# Optimal electrode radius of a clamped piezoelectric transducer

A clamped circular plate of radius $a$ carries a thin, uniform piezoelectric layer, driven through a central disc electrode of radius $b$. For the deflection shape $(1-r^2/a^2)^2$ the modal force is proportional to $(b/a)^2(1-b^2/a^2)$. At fixed voltage it is greatest at $b=a/\sqrt2$, and it vanishes when the electrode covers the whole plate. We derive this from the energy of the plate, carry it over to the sound radiated into a liquid, and evaluate it for a model of a scandium aluminium nitride transducer in water.

## 1. Premises and conventions

The radial coordinate is $r$, and the $z$ axis points from the plate into the liquid. The deflection $w(r,t)$ is positive along $+z$. A prime denotes $\partial/\partial r$, so that $\nabla^2w=(rw')'/r$, and the area element is $dA=2\pi r\,dr$. Stresses $T$ and strains $S$ are positive in tension.

**P1. Plate.** The plate is a stack of bonded, lossless, linear elastic layers without residual stress. Each layer is uniform over $r\le a$ and isotropic in its plane. The electrodes add neither mass nor stiffness. The motion is axisymmetric and follows Kirchhoff theory: the thickness is small against $a$, the deflection is small against the thickness, normals stay straight and normal, $T_{zz}=0$, and the kinetic energy is that of the motion along $z$.

**P2. Clamp.** At $r=a$ the deflection, its slope and the radial displacement are zero.

**P3. Piezoelectric layer.** One insulating layer of thickness $t_p$ has its polar axis along $+z$ and obeys

$$T_r=c_{11}S_r+c_{12}S_\theta-eE_z,\qquad T_\theta=c_{12}S_r+c_{11}S_\theta-eE_z,$$

$$D_z=e\,(S_r+S_\theta)+\varepsilon E_z. \tag{1}$$

Here $E_z$ is the electric field and $D_z$ the electric displacement. All coefficients are those that hold at $T_{zz}=0$: $c_{11}$ and $c_{12}$ are plane-stress moduli at constant field, $e$ is the effective transverse coefficient $e_{31,f}$, and $\varepsilon$ is the permittivity at constant in-plane strain. Passive layers have $e=0$ and carry no field.

**P4. Field.** The lower face of the piezoelectric layer is grounded, and the disc on its upper face is at potential $V$. The layer is thin, so the field is taken as uniform through its thickness and without fringes: $E_z=-V/t_p$ for $r<b$ and $E_z=0$ for $r>b$.

**P5. One shape.** The deflection is

$$w(r,t)=W(t)\,\phi(r),\qquad \phi=\left(1-\frac{r^2}{a^2}\right)^2. \tag{2}$$

This shape satisfies P2, and $W$ is the deflection of the centre.

**P6. Liquid.** An inviscid liquid of density $\rho_w$ and sound speed $c_w$ fills the half-space above the plate and obeys linear acoustics. The plate sits in a rigid, flat baffle, and its back is unloaded.

## 2. Energy of the plate

At prescribed voltage the role of the potential energy is taken by the electric enthalpy $H$. Its density $h$ is defined by $T_r=\partial h/\partial S_r$, $T_\theta=\partial h/\partial S_\theta$ and $D_z=-\partial h/\partial E_z$. Differentiation confirms that the laws of P3 follow from

$$h=\tfrac12c_{11}(S_r+S_\theta)^2-(c_{11}-c_{12})S_rS_\theta-eE_z(S_r+S_\theta)-\tfrac12\varepsilon E_z^2. \tag{3}$$

Let $u(r)$ be the radial displacement of the plane $z=0$. Since normals stay straight and normal, the radial displacement at height $z$ is $U=u-zw'$. The strains are

$$S_r=U',\qquad S_\theta=\frac Ur,\qquad S_r+S_\theta=\frac{(ru)'}{r}-z\nabla^2w .$$

We integrate the four terms of (3) over the plate in turn.

**First term.** Squaring $S_r+S_\theta$ gives a term in $u$, a term in $w$ and a cross term proportional to $\int c_{11}z\,dz$. We place the origin of $z$ in the neutral plane, defined by making this integral zero. The term in $w$ then contains the bending stiffness $B$:

$$\int c_{11}\,z\,dz=0,\qquad B=\int c_{11}\,z^2\,dz. \tag{4}$$

**Second term.** At each height,

$$\int S_rS_\theta\,dA=2\pi\int_0^aUU'\,dr=\pi\left[U^2\right]_0^a=0,$$

because $U$ vanishes at the centre by symmetry and at the rim by P2. The modulus $c_{12}$ therefore drops out.

**Third term.** This term is linear in the strain, so it splits into a part in $u$ and a part in $w$. Under the disc the part in $w$ is $-e(V/t_p)\,z\,\nabla^2w$, and outside the disc it is zero. Across the piezoelectric layer $\int z\,dz=t_pz_p$, where $z_p$ is the height of the layer's mid-plane above the neutral plane. The thickness $t_p$ cancels, leaving $-ez_pV\,\nabla^2w$ per unit area.

**Fourth term.** This gives $-\tfrac12C_0V^2$, where $C_0=\varepsilon\pi b^2/t_p$ is the capacitance at zero strain.

No term contains both $u$ and $w$, so $u$ does not enter the equation for the deflection. Setting the terms in $u$ aside, we have

$$H=\frac B2\int_{r<a}(\nabla^2w)^2\,dA-ez_pV\int_{r<b}\nabla^2w\,dA-\frac12C_0V^2. \tag{5}$$

The condition $E_z=0$ outside the disc is met if that region carries a grounded upper electrode. If the region is bare and free of charge, it has $D_z=0$ instead, and (1) gives $E_z=-e(S_r+S_\theta)/\varepsilon$. The last two terms of (3) then add up to $e^2(S_r+S_\theta)^2/2\varepsilon$. With the bending strain taken at $z_p$, this raises the local bending stiffness by the fraction

$$\eta=\frac{e^2t_pz_p^2}{\varepsilon B}.$$

For a bare outer region, P4 thus includes the premise $\eta\ll1$. On a given passive plate, $\eta$ tends to zero with $t_p$.

## 3. The modal equation

The shape (2) has

$$\phi'=-\frac{4r}{a^2}\left(1-\frac{r^2}{a^2}\right),\qquad \nabla^2\phi=-\frac{8}{a^2}\left(1-\frac{2r^2}{a^2}\right). \tag{6}$$

With $s=r^2/a^2$ the area element is $\pi a^2\,ds$. Writing $\mu$ for the mass per unit area, we obtain the modal stiffness, the modal mass and the effective area:

$$K=B\int(\nabla^2\phi)^2\,dA=\frac{64\pi B}{a^2}\int_0^1(1-2s)^2\,ds=\frac{64\pi B}{3a^2},$$

$$M=\mu\int\phi^2\,dA=\pi a^2\mu\int_0^1(1-s)^4\,ds=\frac{\pi a^2\mu}{5},$$

$$A_e=\int\phi\,dA=\pi a^2\int_0^1(1-s)^2\,ds=\frac{\pi a^2}{3}.$$

The kinetic energy is $\tfrac12M\dot W^2$, and (5) becomes

$$H=\tfrac12KW^2-\Theta VW-\tfrac12C_0V^2,\qquad \Theta=ez_p\int_{r<b}\nabla^2\phi\,dA. \tag{7}$$

A liquid pressure $p$ on the upper face does the virtual work $-\delta W\int p\,\phi\,dA$. Lagrange's equation for $W$ is therefore

$$M\ddot W+KW=\Theta V-\int p\,\phi\,dA. \tag{8}$$

The **modal force** of the electrode is $\Theta V$, and $\Theta$ is the force per volt. The electrode radius enters (8) through $\Theta$ and appears in neither $K$ nor $M$.

## 4. The optimal radius

Since $r\nabla^2\phi=(r\phi')'$, the integral in (7) reduces to a value at the edge of the electrode:

$$\Theta=2\pi ez_p\int_0^b(r\phi')'\,dr=2\pi ez_p\,b\,\phi'(b). \tag{9}$$

The voltage thus acts as a bending moment $ez_pV$ per unit length, applied along the circle of circumference $2\pi b$ and working through the slope there. Inserting the slope from (6) gives the result:

$$\boxed{\;\Theta=-8\pi ez_p\,\frac{b^2}{a^2}\left(1-\frac{b^2}{a^2}\right)\;} \tag{10}$$

For $e<0$ and $z_p>0$, a positive voltage pushes the plate towards the liquid. A layer centred on the neutral plane has $z_p=0$ and exerts no modal force; from here on we take $ez_p\ne0$.

Put $x=b^2/a^2$, with $0\le x\le1$. Completing the square,

$$x(1-x)=\tfrac14-\left(x-\tfrac12\right)^2,$$

shows that $|\Theta|$ has a single maximum, at $x=\tfrac12$:

$$b_{\rm opt}=\frac{a}{\sqrt2},\qquad \Theta_{\rm opt}=-2\pi ez_p,\qquad \frac{\Theta}{\Theta_{\rm opt}}=4x(1-x). \tag{11}$$

The best disc covers half the area of the plate. The ratio $b_{\rm opt}/a$ contains no material constant, and $\Theta_{\rm opt}$ does not depend on $a$.

The origin of the maximum is seen by differentiating (7):

$$\frac{d\Theta}{db}=2\pi ez_p\,b\,\nabla^2\phi(b).$$

Each ring added to the electrode contributes in proportion to the local sum of the two curvatures. By (6) this sum changes sign at $r=a/\sqrt2$, so rings beyond that radius work against those inside it.

At $b=a$ the cancellation is complete. Equation (9) did not use the particular form of $\phi$, and the clamp requires $\phi'(a)=0$. Hence **full coverage gives zero modal force** for every axisymmetric shape that satisfies P2.

## 5. Consequences

**Error in the radius.** For $b=(1+\delta)\,b_{\rm opt}$ we have $2x=(1+\delta)^2$, and (11) gives

$$\frac{\Theta}{\Theta_{\rm opt}}=1-(2x-1)^2=1-\delta^2(2+\delta)^2. \tag{12}$$

The loss of force is of second order in $\delta$.

**Outer ring.** The integrals over the disc and over the ring $b<r<a$ add up to the full-coverage value, zero. An electrode on that ring therefore has the force per volt $-\Theta$. Driving the disc at $V$ and the ring at $-V$ gives the force $2\Theta V$, with the same optimal dividing radius.

**Fixed stored energy.** The optimum (11) holds at fixed voltage. If $\tfrac12C_0V^2$ is fixed instead, then $V\propto1/b$, and by (9) the force is proportional to $\phi'(b)$, that is, to $\sqrt x\,(1-x)$. The derivative of this function is $(1-3x)/(2\sqrt x)$, so the optimum moves to $b=a/\sqrt3$.

**Static swept volume, without P5.** In static equilibrium with $p=0$, the enthalpy (5) is stationary under every variation $\delta w$ that respects the clamp. Choosing $\delta w$ proportional to $\phi$, while leaving $w$ unrestricted, gives

$$B\int\nabla^2w\,\nabla^2\phi\,dA=\Theta V.$$

Green's second identity moves the Laplacian from $w$ to $\nabla^2\phi$, with no boundary terms because $w=w'=0$ at the rim. From (6), $\nabla^4\phi=64/a^4$. Therefore

$$\int w\,dA=\frac{a^4\,\Theta V}{64B}.$$

The static volume swept by the plate follows the law (10), with its maximum at $a/\sqrt2$, whether or not the deflection has the shape (2).

**Eigenmode in place of P5.** An axisymmetric eigenmode of the unloaded plate obeys $\nabla^4\psi=(\lambda/a)^4\psi$. In terms of the Bessel functions $J_n$ and modified Bessel functions $I_n$, the solution that is regular at the centre and zero at the rim is

$$\psi=J_0(\lambda r/a)+g\,I_0(\lambda r/a),\qquad g=-\frac{J_0(\lambda)}{I_0(\lambda)}.$$

Zero slope at the rim requires $J_0(\lambda)I_1(\lambda)+I_0(\lambda)J_1(\lambda)=0$. The first positive root is $\lambda=$ 3.196, with $g=$ 0.0557. With $y=\lambda b/a$, equation (9) gives a force proportional to $y\,[J_1(y)-gI_1(y)]$, whose derivative is $y\,[J_0(y)-gI_0(y)]$. The last bracket falls monotonically on $0<y<\lambda$ and passes through zero at $b/a=$ 0.671, the optimum for this mode. A disc of radius $a/\sqrt2$ delivers 99.0 % of this mode's greatest force.

A single rounded maximum, followed by a steep fall to zero at full coverage, marks each curve of the modal force against $b/a$, plotted relative to its own greatest value. At fixed voltage the curves for the shape $\phi$ and the eigenmode $\psi$ lie close together, with peaks at $b/a=1/\sqrt2$ and 0.671. At fixed stored energy a smaller disc takes a higher voltage, and the peak for $\phi$ moves inward to $b/a=1/\sqrt3$.

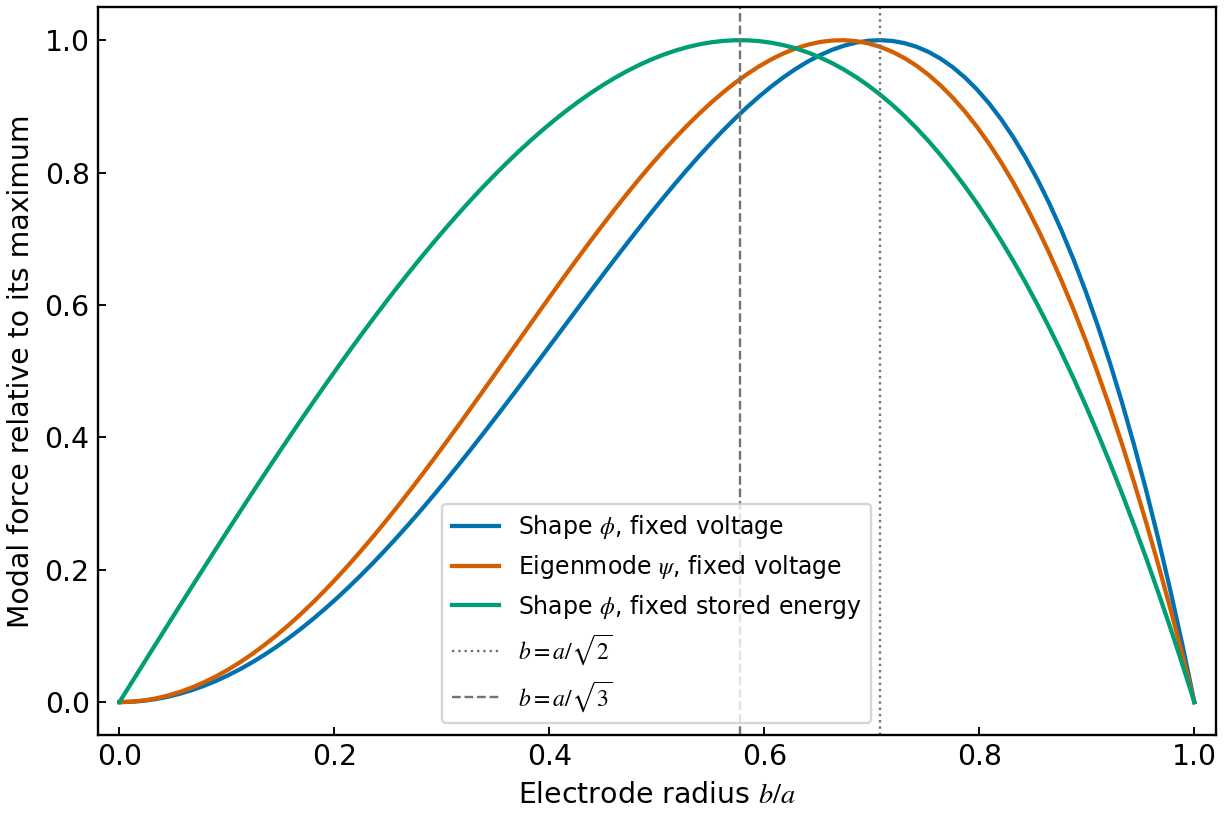

## 6. Loading by the liquid

Take the time dependence $e^{-i\omega t}$, in which $e$ is the base of natural logarithms, and put $k=\omega/c_w$. We decompose the motion into components of in-plane wavenumber $q$. By Sonine's integral, the two-dimensional Fourier transform of the shape is

$$\hat\phi(q)=2\pi\int_0^a\phi\,J_0(qr)\,r\,dr=16\pi a^2\,\frac{J_3(qa)}{(qa)^3},\qquad \hat\phi(0)=A_e.$$

Each pressure component varies with height as $\exp(ik_zz)$. Outgoing waves have $k_z=\sqrt{k^2-q^2}$ for $q<k$, and decaying waves have $k_z=i\sqrt{q^2-k^2}$ for $q>k$. Euler's equation at the surface relates the pressure to the normal velocity by $\hat p=\rho_w\omega\,\hat v/k_z$, where $\hat v=-i\omega W\hat\phi$. Parseval's theorem then gives

$$\int p\,\phi\,dA=-i\omega W\,(R-i\omega M_w),$$

with the radiation resistance and the added mass

$$R=\frac{\rho_w\omega}{2\pi}\int_0^k\frac{\hat\phi^2\,q\,dq}{\sqrt{k^2-q^2}},\qquad M_w=\frac{\rho_w}{2\pi}\int_k^\infty\frac{\hat\phi^2\,q\,dq}{\sqrt{q^2-k^2}}. \tag{13}$$

Substituting into (8),

$$W=\frac{\Theta V}{K-\omega^2(M+M_w)-i\omega R}. \tag{14}$$

On the axis, at a distance $L$ large against both $a$ and $ka^2$, all points of the plate contribute in phase, and Rayleigh's integral for a baffled source gives

$$|p|=\frac{\rho_w\omega^2A_e|W|}{2\pi L}. \tag{15}$$

Neither $R$ nor $M_w$ contains $b$. Under P1 to P6, at any fixed frequency and voltage amplitude, **both the deflection and the radiated pressure are proportional to $|\Theta|$** and are greatest at $b=a/\sqrt2$.

For closed forms we add the premise $ka\ll1$ and keep the leading order of each integral in (13). In $R$ we replace $\hat\phi$ by $A_e$, and the remaining integral equals $k$. In $M_w$ we set $k=0$. This gives

$$R=\frac{\rho_w\omega^2A_e^2}{2\pi c_w},\qquad M_w=\gamma\,\rho_wa^3, \tag{16}$$

where the Weber–Schafheitlin integral supplies

$$\gamma=128\pi\int_0^\infty\frac{J_3(\xi)^2}{\xi^6}\,d\xi=\frac{2\pi\,\Gamma(6)\,\Gamma(1/2)}{\Gamma(7/2)^2\,\Gamma(13/2)},$$

so that $\gamma=$ 0.4203. We define resonance as the frequency at which the real part of the denominator of (14) vanishes. Equations (14) to (16) then give

$$\omega_r=\sqrt{\frac{K}{M+M_w}},\qquad |W|=\frac{|\Theta V|}{\omega_rR},\qquad |p|=\frac{c_w|\Theta V|}{\omega_rA_eL}, \tag{17}$$

with $R$ evaluated at $\omega_r$.

## 7. Illustration: a model scandium aluminium nitride transducer in water

Take a plate of radius $a=$ 100 µm, made of a passive layer of thickness $t_s=$ 3 µm beneath a piezoelectric film of thickness $t_p=$ 0.5 µm. The drive amplitude is 1 V, and the pressure is evaluated at $L=$ 10 mm. All material parameters below are assumed round values, and the results are those of this model.

| Part of the model | Assumed parameters |
|---|---|
| Film standing for scandium aluminium nitride | $c_{11}=c_p=$ 300 GPa, density $\rho_p=$ 3300 kg/m³, $e=$ −2 C/m², $\varepsilon/\varepsilon_0=$ 15 |
| Passive layer | $c_{11}=c_s=$ 180 GPa, density $\rho_s=$ 2300 kg/m³ |
| Liquid standing for water | $\rho_w=$ 1000 kg/m³, $c_w=$ 1500 m/s |

The mid-planes of the two layers are $(t_s+t_p)/2$ apart, and (4) gives

$$z_p=\frac{c_st_s}{c_st_s+c_pt_p}\,\frac{t_s+t_p}{2},\qquad B=\frac{c_st_s^3+c_pt_p^3}{12}+\frac{c_st_s\,c_pt_p}{c_st_s+c_pt_p}\,\frac{(t_s+t_p)^2}{4}.$$

The values are $z_p=$ 1.37 µm and $B=$ 7.68 × 10⁻⁷ N m, and the thin-layer parameter is $\eta=$ 0.037. With $\mu=\rho_st_s+\rho_pt_p$, the modal constants are $K=$ 5140 N/m, $M=$ 5.37 × 10⁻¹¹ kg and $M_w=$ 4.20 × 10⁻¹⁰ kg.

By (17) the resonance lies at $\omega_r/2\pi=$ 524 kHz, where $R=$ 1.26 × 10⁻⁴ kg/s and $ka=$ 0.22. At this frequency the full integrals (13) for $R$ and $M_w$ lie 0.40 % and 0.63 % below the forms (16).

Equations (11) and (17) give the following amplitudes at resonance.

| $b/a$ | $b$ (µm) | $C_0$ (pF) | $\Theta/\Theta_{\rm opt}$ | $\lvert W\rvert$ (nm) | $\lvert p\rvert$ (Pa) |
|---|---|---|---|---|---|
| $1/4$ | 25 | 0.522 | 0.234 | 9.70 | 17.5 |
| $1/2$ | 50 | 2.09 | 0.750 | 31.0 | 56.1 |
| $1/\sqrt3$ | 57.7 | 2.78 | 0.889 | 36.8 | 66.5 |
| $1/\sqrt2$ | 70.7 | 4.17 | 1 | 41.4 | 74.8 |
| $7/8$ | 87.5 | 6.39 | 0.718 | 29.7 | 53.7 |
| $1$ | 100 | 8.34 | 0 | 0 | 0 |

The optimal electrode has a radius of 70.7 µm and a force per volt of 1.72 × 10⁻⁵ N/V. It moves the centre of the plate by 41.4 nm, which is 1.2 % of the plate's thickness, and produces 74.8 Pa at the chosen point. By (12), a radius 5 % too large costs 1.1 % of that pressure. Extending the electrode to the rim doubles $C_0$ and reduces the modal force, the deflection and the radiated pressure to zero.